\section*{Partial least squares in a Krylov space: how a copper-removal soft sensor responds to a changed friction spectrum}

\subsection*{The question}

A soft sensor for chemical mechanical polishing (CMP) predicts the copper thickness removed from a wafer, using the spectrum of the friction force recorded during the polish. We fit it by single-response partial least squares (PLS) and compare it with principal component regression (PCR). In our model the spectrum contains a pattern that follows the removal, a machine vibration that does not, and noise in each frequency band. We make four changes, one at a time, and refit after each:
\begin{enumerate}
\item the gain of the friction sensor is doubled;
\item the amplitude of the vibration is doubled;
\item the overlap between the vibration and the removal pattern is halved;
\item the band noise is doubled.
\end{enumerate}
Does the training residual rise or fall, and by how much, with one PLS component and with two?

\subsection*{Conventions}

The $n\times p$ matrix $X$ has one row per training wafer and one column per band. Its entries are band amplitudes in one fixed reference unit, and the vector $y$ holds the removed thicknesses. The columns of $X$ and the vector $y$ are centred, and no column is rescaled. Define
\begin{equation}
S=\frac{X^{T}X}{n},\qquad s=\frac{X^{T}y}{n},\qquad R(b)=\frac{|y-Xb|^{2}}{n},
\end{equation}
and suppose $s\neq0$. The $k$-th Krylov space is
\begin{equation}
\mathcal K_k=\mathrm{span}\{s,\,Ss,\,\dots,\,S^{k-1}s\},
\end{equation}
which is also the span of $X^{T}y,\dots,(X^{T}X)^{k-1}X^{T}y$. Its members are the vectors $g(S)s$, with $g$ a polynomial of degree below $k$. It lies in the range of $S$, where $S$ is positive definite and $X$ is one-to-one.

Let $\lambda_1\ge\lambda_2\ge\dots>0$ be the nonzero eigenvalues of $S$, with orthonormal eigenvectors $v_i$. The least-squares coefficient of smallest norm is $b_*=\sum_i v_i\,(v_i^{T}s)/\lambda_i$, and we write $R_*=R(b_*)$.

Let $m$ be the number of distinct eigenvalues on whose eigenspaces $s$ has a nonzero projection. Then $g(S)s=0$ holds precisely when $g$ vanishes at these $m$ values, so $\mathcal K_k$ has dimension $k$ for $k\le m$. Likewise $b=g(S)s$ solves $Sb=s$ precisely when $1-\lambda g(\lambda)$ vanishes at all $m$ values. Hence $b_*$ lies in $\mathcal K_m$ and in no smaller Krylov space. We take $1\le k\le m$ throughout.

\subsection*{What PLS computes}

Starting from $X_0=X$, PLS builds weights $w_j$ and scores $t_j$ by the recursion
\begin{equation}\label{eq:pls}
w_j=X_{j-1}^{T}y,\qquad t_j=X_{j-1}w_j,\qquad X_j=X_{j-1}-\frac{t_j\,t_j^{T}X_{j-1}}{t_j^{T}t_j}.
\end{equation}
Let $P_k$ be the orthogonal projector onto the span of $t_1,\dots,t_k$. The $k$-component coefficient $b_k$ is the combination of $w_1,\dots,w_k$ that satisfies $Xb_k=P_ky$. Each score is a combination of columns from which the earlier scores have been projected out. The scores are therefore mutually orthogonal, and $X_j=(I-P_j)X$.

Suppose that for some $j<m$ the first $j$ weights span $\mathcal K_j$ and the first $j$ scores span $X\mathcal K_j$. This is true for $j=0$, with $\mathcal K_0=\{0\}$, $P_0=0$ and $b_0=0$. Then $Xb_j=P_jy$ is the point of $X\mathcal K_j$ nearest to $y$, so $b_j$ minimises $R$ on $\mathcal K_j$. The next weight is
\begin{equation}
w_{j+1}=X^{T}(y-Xb_j)=n\,(s-Sb_j).
\end{equation}
It lies in $\mathcal K_{j+1}$, it is orthogonal to $\mathcal K_j$ because $b_j$ is the minimiser there, and it is nonzero because $j<m$. It thus extends $\mathcal K_j$ to $\mathcal K_{j+1}$. The next score, $t_{j+1}=Xw_{j+1}-P_jXw_{j+1}$, differs from $Xw_{j+1}$ by a member of $X\mathcal K_j$, so it extends $X\mathcal K_j$ to $X\mathcal K_{j+1}$. By induction,
\begin{equation}\label{eq:krylov}
b_k=\mathop{\mathrm{arg\,min}}_{b\in\mathcal K_k}\,|y-Xb|^{2}.
\end{equation}

\paragraph{Conjugate gradients.}
Since $Sb_*=s$, expanding the square gives
\begin{equation}\label{eq:energy}
R(b)=R_*+(b-b_*)^{T}S\,(b-b_*).
\end{equation}
By the conjugate-gradient theorem for a symmetric positive definite system, the $k$-th unpreconditioned iterate for $Sb=s$, started from zero, minimises the last term over $\mathcal K_k$. The theorem applies on the range of $S$, and the minimiser is unique. Hence $b_k$ is the $k$-th conjugate-gradient iterate.

\paragraph{Comparison with PCR.}
Put $b=g(S)s$ and $q(\lambda)=1-\lambda g(\lambda)$ into Eq.~\eqref{eq:energy}:
\begin{equation}\label{eq:poly}
R=R_*+\sum_i\gamma_i\,q(\lambda_i)^{2},\qquad \gamma_i=\frac{(v_i^{T}s)^{2}}{\lambda_i}\ge0.
\end{equation}
By Eq.~\eqref{eq:krylov}, PLS minimises this sum over all polynomials $q$ of degree at most $k$ with $q(0)=1$. PCR with $k$ components regresses $y$ on $Xv_1,\dots,Xv_k$, the scores of the $k$ largest eigenvalues, and so removes the first $k$ terms $\gamma_i$ and leaves the others whole. The trial polynomial $\tilde q(\lambda)=\prod_{j\le k}(1-\lambda/\lambda_j)$ vanishes at those $k$ eigenvalues and lies between 0 and 1 at the remaining ones. On the training data, therefore,
\begin{equation}\label{eq:pcr}
R(b_k)\le R_*+\sum_{i>k}\gamma_i\,\tilde q(\lambda_i)^{2}\le R_*+\sum_{i>k}\gamma_i=R_k^{\mathrm{PCR}}.
\end{equation}

\subsection*{A model of the friction spectra}

We assume training data of the form
\begin{equation}\label{eq:model}
X=A\,z\,a^{T}+B\,u\,d^{T}+\sigma Z,\qquad y=h\,z+\tau\,e.
\end{equation}
The vector $z$ is the polishing state that drives removal, $u$ is the vibration level, $e$ is the error of the thickness measurement, and $Z$ holds the band noise. We assume that $z$, $u$, $e$ and the columns of $Z$ have zero mean and unit mean square and are mutually orthogonal over the training wafers. The unit vectors $a$ and $d$ are the spectral patterns of removal and vibration. They describe deviations from the mean spectrum, so their entries may have either sign. Their overlap is $\rho=a^{T}d$, with $0<\rho<1$, and we write $d=\rho a+rc$, where $r=\sqrt{1-\rho^{2}}$ and $c$ is a unit vector orthogonal to $a$.

The assumed baseline values are $A=10$, $B=4$, $\sigma=1$, $\rho=0.5$, $h=20$~nm and $\tau=2$~nm. All numbers below belong to this model.

Orthogonality gives
\begin{equation}
S=A^{2}aa^{T}+B^{2}dd^{T}+\sigma^{2}I,\qquad s=Ah\,a.
\end{equation}
Thus $\mathcal K_1$ is the line along $a$. Since $Sa=(A^{2}+\sigma^{2})a+\rho B^{2}d$, the space $\mathcal K_2$ is the plane of $a$ and $c$. The matrix $S$ maps this plane into itself, so $m=2$ and $b_2=b_*$.

Label a direction $a+\theta c$ in the plane by its tilt $\theta$. Its score $X(a+\theta c)$ has covariance $Ah$ with $y$ and variance $A^{2}+N(\theta)$, where the nuisance variance is
\begin{equation}\label{eq:N}
N(\theta)=B^{2}(\rho+r\theta)^{2}+\sigma^{2}(1+\theta^{2}).
\end{equation}
Regressing $y$ on this score gives
\begin{equation}\label{eq:M}
b=\frac{Ah\,(a+\theta c)}{A^{2}+N},\qquad R=\tau^{2}+M,\qquad M=\frac{h^{2}N}{A^{2}+N}.
\end{equation}
We call $M$ the excess residual. It increases with $N$, so the best direction is the one of least nuisance variance.

One-component PLS is confined to $\theta=0$. Two-component PLS minimises Eq.~\eqref{eq:N}, which it does at $\theta_2$:
\begin{equation}\label{eq:N12}
N_1=\sigma^{2}+\rho^{2}B^{2},\qquad
\theta_2=-\frac{\rho rB^{2}}{\sigma^{2}+r^{2}B^{2}},\qquad
N_2=\frac{\sigma^{2}(\sigma^{2}+B^{2})}{\sigma^{2}+r^{2}B^{2}}.
\end{equation}

For PCR we need the eigenvectors of $S$. In the basis $(a,c)$ its diagonal elements are $A^{2}+\rho^{2}B^{2}+\sigma^{2}$ and $r^{2}B^{2}+\sigma^{2}$, and its off-diagonal element is $\rho rB^{2}$. Both eigenvalues in the plane exceed $\sigma^{2}$, the eigenvalue outside it, so two-component PCR coincides with two-component PLS. One-component PCR takes the leading eigenvector, with tilt
\begin{equation}\label{eq:tilt}
\theta_P=\tan\varphi,\qquad \cot2\varphi=\frac{A^{2}/B^{2}+2\rho^{2}-1}{2\rho r},\qquad 0<\varphi<\frac{\pi}{2},
\end{equation}
and nuisance variance $N_P=N(\theta_P)$. PCR thus tilts towards the vibration, while the second PLS component tilts away from it. Because $\theta_2<0<\theta_P$ and $N$ increases for $\theta>\theta_2$, we have $N_2<N_1<N_P$, in agreement with Eq.~\eqref{eq:pcr}. At the baseline the three values are 1.31, 5 and 6.11.

\subsection*{Predictions by reasoning}

If a change multiplies $N$ by $f$ at fixed $A$ and $h$, Eq.~\eqref{eq:M} turns $M$ into $M'$ with
\begin{equation}\label{eq:factor}
\frac{M'}{M}=f\,\frac{A^{2}+N}{A^{2}+fN}.
\end{equation}
This ratio lies between 1 and $f$, and it tends to $f$ as $N/A^{2}\to0$ at fixed $f$. The response of $N$ therefore fixes the sign of the effect and bounds its size.

\paragraph{1. Gain doubled.}
Replacing $X$ by $2X$ multiplies $s$ by 2 and $S$ by 4. The Krylov spaces, the eigenvectors and the spans of the scores stay the same. We predict unchanged residuals for PLS and PCR, with every coefficient halved.

\paragraph{2. Vibration doubled.}
The vector $s$ does not contain $B$, so the first PLS direction stays put and picks up four times the vibration variance. Its excess residual rises, by a factor below $f=1+3\rho^{2}B^{2}/N_1=3.40$.

With two components, $N_2$ increases with $B$ towards the ceiling $\sigma^{2}/r^{2}$. This ceiling is the value of Eq.~\eqref{eq:N} at $\theta=-\rho/r$, the tilt that cancels the vibration. The excess residual rises by a factor below $\sigma^{2}/(r^{2}N_2)$, that is, by less than 1.96\,\%.

For PCR, Eq.~\eqref{eq:tilt} shows that $\theta_P$ grows with $B$. The gap $N_P-N_1=B^{2}r\theta_P(2\rho+r\theta_P)+\sigma^{2}\theta_P^{2}$ therefore widens.

\paragraph{3. Overlap halved.}
Three quarters of the vibration term in $N_1$ disappear. The one-component excess residual falls, by a factor between $f=1-3\rho^{2}B^{2}/(4N_1)=0.400$ and 1. A smaller $\rho$ means a larger $r$, so $N_2$ falls too, but it stays above $\sigma^{2}$. The two-component factor lies between $\sigma^{2}/N_2=0.765$ and 1.

At the end point $\rho=0$, the vector $s$ is an eigenvector of $S$ and $m=1$. One PLS component then reaches $N=\sigma^{2}$ whatever the value of $B$. If in addition $B>A$, the leading eigenvector is $d$, whose score is uncorrelated with $y$, and one-component PCR leaves the whole variance $h^{2}+\tau^{2}$ unexplained.

\paragraph{4. Band noise doubled.}
The variance $N_1$ gains $3\sigma^{2}$, so the one-component excess residual rises by a factor below $f=1+3\sigma^{2}/N_1=1.60$. For two components, differentiating Eq.~\eqref{eq:N12} gives
\begin{equation}
\frac{\partial N_2}{\partial(\sigma^{2})}=1+\theta_2^{2}.
\end{equation}
This slope lies between 1 and $1/r^{2}$, because $|\theta_2|<\rho/r$. Hence $N_2$ gains more than $N_1$ does, and from a lower start. Its factor $f$ lies between $1+3\sigma^{2}/N_2=3.29$ and $1+3\sigma^{2}/(r^{2}N_2)=4.06$, and the latter bounds the rise of the excess residual.

\subsection*{Calculation}

To realise Eq.~\eqref{eq:model}, take $n=8$ wafers and $p=4$ bands. Let $z$, $u$, $e$ and the columns of $Z$ be the seven non-constant columns of the Sylvester--Hadamard matrix of order 8, and assume
\begin{equation}
a=\tfrac12\,(1,1,1,1)^{T},\qquad c=\frac{1}{2\sqrt3}\,(3,-1,-1,-1)^{T}.
\end{equation}
At the baseline overlap this gives $d=(1,0,0,0)^{T}$, a vibration confined to the first band.

By Eq.~\eqref{eq:M}, the baseline coefficient $b_1$ is 0.952~nm per reference unit in every band. The second component introduces the tilt $\theta_2=-0.533$. It lowers the coefficient of the vibrating band to 0.0759~nm per reference unit and raises the other three to 1.29~nm per reference unit.

Equations~\eqref{eq:N} to \eqref{eq:tilt} give the root-mean-square training residuals $\sqrt R$ below. Running the recursion~\eqref{eq:pls} on the data matrix, and diagonalising $S$ for PCR, gives the same values.

\begin{center}
\begin{tabular}{lccc}
\hline
Case & PCR, $k=1$ (nm) & PLS, $k=1$ (nm) & PLS, $k=2$ (nm)\\
\hline
Baseline & 5.20 & 4.80 & 3.03\\
Gain doubled & 5.20 & 4.80 & 3.03\\
Vibration doubled & 11.14 & 7.88 & 3.04\\
Overlap halved & 3.65 & 3.44 & 2.86\\
Noise doubled & 6.12 & 5.80 & 4.80\\
\hline
\end{tabular}
\end{center}

In every row one-component PLS fits more closely than one-component PCR, as Eq.~\eqref{eq:pcr} and the strict ordering $N_1<N_P$ require. The next table sets the calculated PLS factors $M'/M$ beside the bounds reasoned from Eq.~\eqref{eq:factor}.

\begin{center}
\begin{tabular}{lcccc}
\hline
Change & Bound, $k=1$ & Calculated & Bound, $k=2$ & Calculated\\
\hline
Vibration doubled & 3.400 & 3.051 & 1.020 & 1.014\\
Overlap halved & 0.400 & 0.412 & 0.765 & 0.814\\
Noise doubled & 1.600 & 1.556 & 4.059 & 3.689\\
\hline
\end{tabular}
\end{center}

Each calculated factor lies between 1 and its bound, and the largest departure from a bound is 10\,\% of that bound.

Compared with one-component PLS, whose residual climbs with the vibration amplitude and stays below that of one-component PCR, two-component PLS hardly responds to the vibration. The figure shows $\sqrt R$ against $B$ at $A=10$, $\rho=0.5$, $\sigma=1$, $h=20$~nm and $\tau=2$~nm, with the two PLS curves repeated for doubled band noise. The two-component residual levels off towards 3.04~nm, the value set by the ceiling $\sigma^{2}/r^{2}$, and doubling the noise lifts this plateau to 4.92~nm.

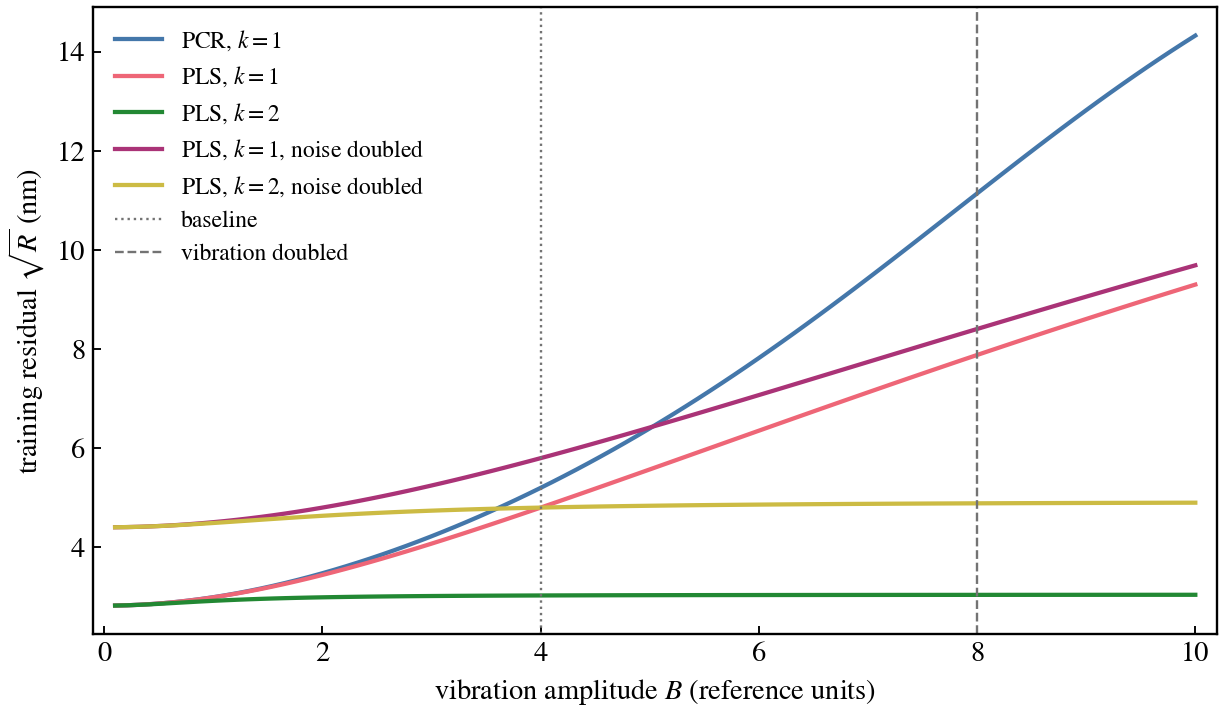

\subsection*{Answer}

In this model the gain has no effect on the training residual, a smaller overlap lowers it, and more vibration or more band noise raises it. Which of the last two matters more depends on the dimension of the Krylov space. With one component the direction is fixed by $s$: doubling the vibration raises $\sqrt R$ by 64\,\%, against 21\,\% for doubling the noise. With two components the space contains $Ss$, which supplies the direction needed to offset the vibration. The order is then reversed: doubling the vibration raises $\sqrt R$ by 0.40\,\%, and doubling the noise raises it by 59\,\%.